# Threshold shift from an edge-localised disturbance

A programmed neighbour beside a memory cell raises the local threshold most strongly at the edge of the channel that faces it. The problems below find how much of this local rise appears in the threshold read from the total current.

**Model and conventions.** The cell has an n-type conducting channel of width $W$. The coordinate $y$ runs across the width, from $y=0$ at the edge facing the neighbour to $y=W$ at the far edge. Electrons stored in the neighbour change the local threshold from the uniform value $V_0$ to

$$V_T(y)=V_0+\delta\,e^{-y/\ell},\qquad \delta>0,\quad \ell>0 .$$

The channel is divided into filaments that run from source to drain and exchange no current. At fixed source and drain voltages, a filament of width $\mathrm{d}y$ carries

$$\mathrm{d}I=J_0\exp\!\left[\frac{V_G-V_T(y)}{v}\right]\mathrm{d}y,\qquad v=\frac{nkT}{q},$$

as long as $V_G<V_T(y)$. Here $V_G$ is the gate voltage, $q$ the elementary charge and $n$ the subthreshold ideality factor. The quantities $J_0$, $n$, $\delta$ and $\ell$ depend on neither $y$ nor $V_G$. The threshold of the whole cell is the gate voltage at which the total current equals a fixed reference $I_{\rm ref}$. Its increase caused by the neighbour is $\Delta V$.

Two abbreviations are used throughout:

$$a=\frac{\delta}{v},\qquad b=e^{-W/\ell}.$$

## Problem 1: From filaments to a threshold shift

(a) Express $\Delta V$ as an average over the channel width.

(b) Show that $\Delta V$ does not depend on $I_{\rm ref}$ within the model.

(c) Find the condition under which all filaments remain subthreshold at the reference current.

### Solution

(a) Let $V_{\rm ref}$ be the gate voltage that gives $I_{\rm ref}$ without the disturbance. Then

$$I_{\rm ref}=J_0W\,e^{(V_{\rm ref}-V_0)/v}.$$

With the disturbance, the same current is reached at $V_{\rm ref}+\Delta V$:

$$I_{\rm ref}=J_0\,e^{(V_{\rm ref}+\Delta V-V_0)/v}\int_0^W \exp\!\left(-a e^{-y/\ell}\right)\mathrm{d}y .$$

Equating the two expressions and cancelling the common factors gives

$$e^{\Delta V/v}\,S=1,\qquad S=\frac1W\int_0^W\exp\!\left(-a e^{-y/\ell}\right)\mathrm{d}y,$$

and therefore

$$\Delta V=-v\ln S. \tag{1}$$

The factor $S$ is the ratio of the disturbed to the undisturbed current at equal gate voltage.

(b) Neither $V_{\rm ref}$ nor $I_{\rm ref}$ appears in $S$. The curve of $\ln I$ against $V_G$ is displaced by $\Delta V$ and keeps its slope $1/v$.

(c) The local threshold is lowest at $y=W$, where it equals $V_0+\delta b$. All filaments of the disturbed cell are subthreshold if $V_{\rm ref}+\Delta V<V_0+\delta b$. In terms of the margin $M=V_0-V_{\rm ref}$, this reads

$$M>\Delta V-\delta b. \tag{2}$$

The integrand of $S$ never exceeds its value $e^{-ab}$ at $y=W$. Hence $S<e^{-ab}$ and $\Delta V>\delta b$. Condition (2) thus implies $M>0$, which is the corresponding condition for the undisturbed cell.

## Problem 2: The closed form

Evaluate $S$ in terms of the entire exponential integral

$$\operatorname{Ein}(x)=\int_0^x\frac{1-e^{-u}}{u}\,\mathrm{d}u .$$

### Solution

Substitute $u=a e^{-y/\ell}$. Then $\mathrm{d}y=-\ell\,\mathrm{d}u/u$, and the limits $y=0$ and $y=W$ become $u=a$ and $u=ab$. Reversing the limits absorbs the minus sign:

$$S=\frac{\ell}{W}\int_{ab}^{a}\frac{e^{-u}}{u}\,\mathrm{d}u .$$

Write $e^{-u}=1-(1-e^{-u})$. The first term integrates to a logarithm,

$$\int_{ab}^{a}\frac{\mathrm{d}u}{u}=\ln\frac1b=\frac W\ell ,$$

and the second gives a difference of two values of $\operatorname{Ein}$. Hence

$$S=1-\frac{\ell}{W}\left[\operatorname{Ein}(a)-\operatorname{Ein}(ab)\right].$$

Insertion into (1) gives the threshold shift

$$\boxed{\;\Delta V=-v\ln\left\{1-\frac{\ell}{W}\left[\operatorname{Ein}\!\left(\frac{\delta}{v}\right)-\operatorname{Ein}\!\left(\frac{\delta}{v}e^{-W/\ell}\right)\right]\right\}\;} \tag{3}$$

The argument of the logarithm is positive because it equals the average of a positive function.

## Problem 3: Weak disturbance and the width average

(a) Expand $\Delta V$ to second order in $\delta$ at fixed $v$, $\ell$ and $W$.

(b) Prove that for every $\delta>0$ the shift is smaller than the width average of the local shift.

### Solution

(a) Define the width averages

$$m_k=\frac1W\int_0^W e^{-ky/\ell}\,\mathrm{d}y=\frac{\ell}{kW}\left(1-e^{-kW/\ell}\right),\qquad k=1,2.$$

Expanding the exponential inside $S$ gives

$$S=1-am_1+\tfrac12a^2m_2+O(a^3).$$

With $-\ln(1-z)=z+\tfrac12z^2+O(z^3)$ and $z=am_1-\tfrac12a^2m_2+O(a^3)$,

$$-\ln S=am_1-\tfrac12a^2\left(m_2-m_1^2\right)+O(a^3).$$

Multiplication by $v$ yields

$$\Delta V=m_1\delta-\frac{m_2-m_1^2}{2v}\,\delta^2+O(\delta^3). \tag{4}$$

The linear term is the width average of the local shift. The difference $m_2-m_1^2$ is the variance of $e^{-y/\ell}$ across the width and is positive, so the second-order term lowers the shift.

(b) The function $e^{-z}$ is strictly convex, and $ae^{-y/\ell}$ varies across the channel. Jensen's inequality therefore gives $S>e^{-am_1}$. Taking the logarithm and multiplying by $-v$ reverses the inequality. Together with the lower bound from Problem 1,

$$\delta e^{-W/\ell}<\Delta V<m_1\delta. \tag{5}$$

The current is an average of exponentials, and the less disturbed filaments carry the larger share of it.

## Problem 4: Strong disturbance confined to the edge

Let $a\gg1$ and $ab\ll1$, so that the local shift is large compared with $v$ at the near edge and small compared with $v$ at the far edge.

(a) Show that the neighbour then acts as if it removed a strip of the channel, and find the strip's width $w_0$.

(b) Bound the error this makes in $S$.

### Solution

(a) For $x>0$ define $E_1(x)=\int_x^\infty e^{-u}\,\mathrm{d}u/u$. Splitting the integral for $\operatorname{Ein}(x)$ at $u=1$ gives

$$\operatorname{Ein}(x)=\left[\int_0^1\frac{1-e^{-u}}{u}\,\mathrm{d}u-E_1(1)\right]+\ln x+E_1(x).$$

The constant in brackets is an integral representation of Euler's constant, $\gamma=$ 0.5772. Thus

$$\operatorname{Ein}(x)=\gamma+\ln x+E_1(x).$$

Using this for $\operatorname{Ein}(a)$ in the closed form of $S$ gives

$$S=1-\frac{w_0}{W}+\frac{\ell}{W}\left[\operatorname{Ein}(ab)-E_1(a)\right],\qquad w_0=\ell\left(\ln\frac{\delta}{v}+\gamma\right). \tag{6}$$

The last bracket vanishes in the joint limit $a\to\infty$, $ab\to0$. If $w_0<W$, dropping it leaves

$$\Delta V\approx-v\ln\left(1-\frac{w_0}{W}\right). \tag{7}$$

This is the shift of a channel that has lost a strip of width $w_0$ and is undisturbed elsewhere. The local shift at the border of the strip is

$$\delta e^{-w_0/\ell}=v\,e^{-\gamma},$$

which does not depend on $\delta$. A stronger disturbance moves this border inward logarithmically.

(b) Since $0<1-e^{-u}<u$ for $u>0$, one has $0<\operatorname{Ein}(ab)<ab$. In the integral for $E_1(a)$, replacing $1/u$ by its largest value $1/a$ gives $0<E_1(a)<e^{-a}/a$. The omitted term is a difference of two positive quantities, so its magnitude is below the larger of their bounds:

$$\left|S-\left(1-\frac{w_0}{W}\right)\right|<\frac{\ell}{W}\max\left(ab,\frac{e^{-a}}{a}\right). \tag{8}$$

## Problem 5: Sensitivity to the strength of the disturbance

(a) Find $\partial\Delta V/\partial\delta$ in closed form at fixed $v$, $\ell$ and $W$.

(b) Show that $\Delta V$ increases with $\delta$ at a decreasing rate, so that a given shift belongs to one value of $\delta$.

### Solution

(a) From the definition of $\operatorname{Ein}$,

$$\frac{\partial}{\partial a}\left[\operatorname{Ein}(a)-\operatorname{Ein}(ab)\right]=\frac{1-e^{-a}}{a}-\frac{1-e^{-ab}}{a}=\frac{e^{-ab}-e^{-a}}{a}.$$

Since $\Delta V=-v\ln S$ and $\delta=va$, the derivative with respect to $\delta$ is $-(\partial S/\partial a)/S$. Hence

$$\frac{\partial\Delta V}{\partial\delta}=\frac{\ell}{W}\,\frac{e^{-ab}-e^{-a}}{a\,S}. \tag{9}$$

(b) Differentiating the integral for $S$ instead gives

$$\frac{\partial\Delta V}{\partial\delta}=\frac{\int_0^W e^{-y/\ell}\exp(-ae^{-y/\ell})\,\mathrm{d}y}{\int_0^W\exp(-ae^{-y/\ell})\,\mathrm{d}y}\equiv\left\langle e^{-y/\ell}\right\rangle_I>0 .$$

The weight in this average is the local current density. A second differentiation acts on numerator and denominator and gives

$$\frac{\partial^2\Delta V}{\partial\delta^2}=-\frac1v\left[\left\langle e^{-2y/\ell}\right\rangle_I-\left\langle e^{-y/\ell}\right\rangle_I^2\right]<0 .$$

The bracket is a variance and is positive. The shift is therefore a strictly increasing, concave function of $\delta$. Because it vanishes at $\delta=0$, doubling $\delta$ less than doubles $\Delta V$. The lower bound in (5) makes $\Delta V$ grow without limit, so each positive shift belongs to one positive $\delta$.

## Problem 6: A narrow channel beside a programmed neighbour

A model cell has a channel width of 25 nm and is read at 300 K. One side neighbour is programmed. The assumed model parameters are an ideality factor $n=$ 1.5, a decay length $\ell=$ 5 nm, an edge shift $\delta=$ 200 mV and a subthreshold margin $M=$ 100 mV.

(a) Calculate the threshold shift and compare it with the width average of the local shift.

(b) Test the removed-strip description.

(c) Estimate how much the shift changes if $\delta$ rises by 10 mV.

(d) Find the largest $\delta$ for which the shift stays within 30 mV.

### Solution

(a) The voltage scale is $v=nkT/q=$ 38.8 mV. The dimensionless parameters are

- $a=\delta/v=$ 5.16,
- $W/\ell=$ 5,
- $ab=$ 0.0348.

The two exponential integrals are $\operatorname{Ein}(a)=$ 2.219 and $\operatorname{Ein}(ab)=$ 0.0345. The current ratio is then $S=$ 0.563, and equation (3) gives

$\Delta V=$ 22.3 mV.

The width average of the local shift is $m_1\delta=$ 39.7 mV. It exceeds $\Delta V$, as (5) requires. The right-hand side of (2) is $\Delta V-\delta b=$ 20.9 mV, which is below the assumed margin, so all filaments are subthreshold.

The same calculation for other edge shifts, with the remaining parameters unchanged, gives:

| $\delta$ (mV) | width average $m_1\delta$ (mV) | $\Delta V$ from (3) (mV) |
|---:|---:|---:|
| 50 | 9.93 | 8.27 |
| 100 | 19.9 | 14.2 |
| 200 | 39.7 | 22.3 |
| 400 | 79.5 | 32.6 |

The width average grows in proportion to $\delta$, while the actual shift grows more slowly, in agreement with its concavity.

(b) The removed strip has width $w_0=$ 11.1 nm, which is less than $W$. Equation (7) gives 22.7 mV, compared with 22.3 mV from (3). The two values of $S$ differ by 0.0067, within the bound 0.0070 from (8).

How well do the width average and the removed strip reproduce the threshold shift as the edge shift grows? The plot compares both with $\Delta V$ from (3) as functions of $\delta$, at fixed $W=$ 25 nm, $\ell=$ 5 nm, $n=$ 1.5 and $T=$ 300 K. The width average rises ever further above the full result, whereas the removed strip gives too small a shift at the weakest disturbances shown and stays close to the full result from about 100 mV upwards.

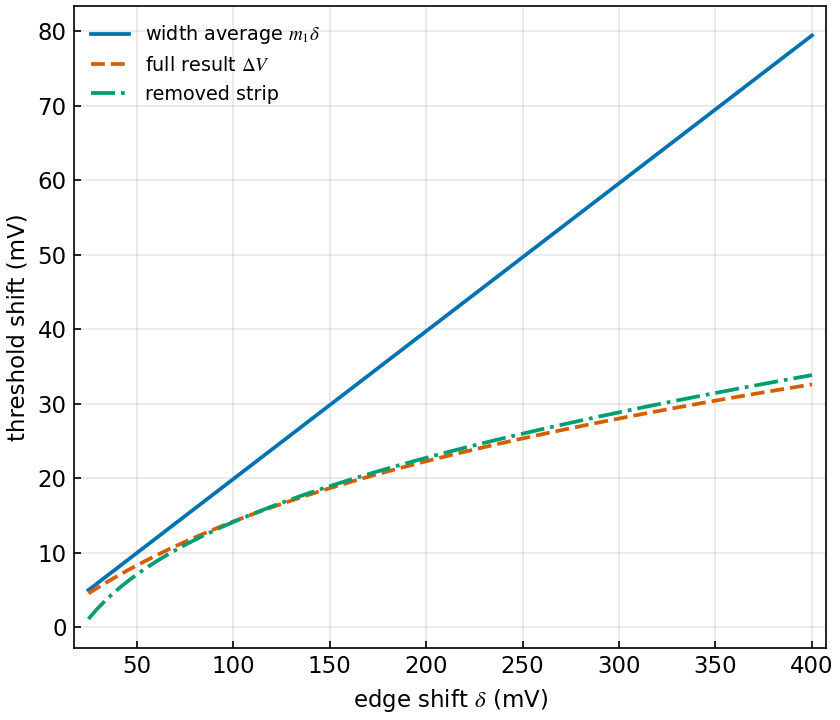

(c) Equation (9) gives $\partial\Delta V/\partial\delta=$ 0.0661. To first order, the stated rise in $\delta$ increases the threshold shift by 0.661 mV. By concavity, the actual increase is smaller than this estimate.

(d) Setting $\Delta V$ in (3) equal to the permitted shift and solving for $a$ gives $a=$ 8.80. The corresponding edge shift is

$\delta_{\max}=va=$ 341 mV.

Problem 5 shows that this solution is unique and that smaller positive values of $\delta$ satisfy the limit. Condition (2) also holds at $\delta_{\max}$ with the assumed margin. Setting the width average $m_1\delta$ equal to the permitted shift would instead give 151 mV, a stricter limit than the filament model requires.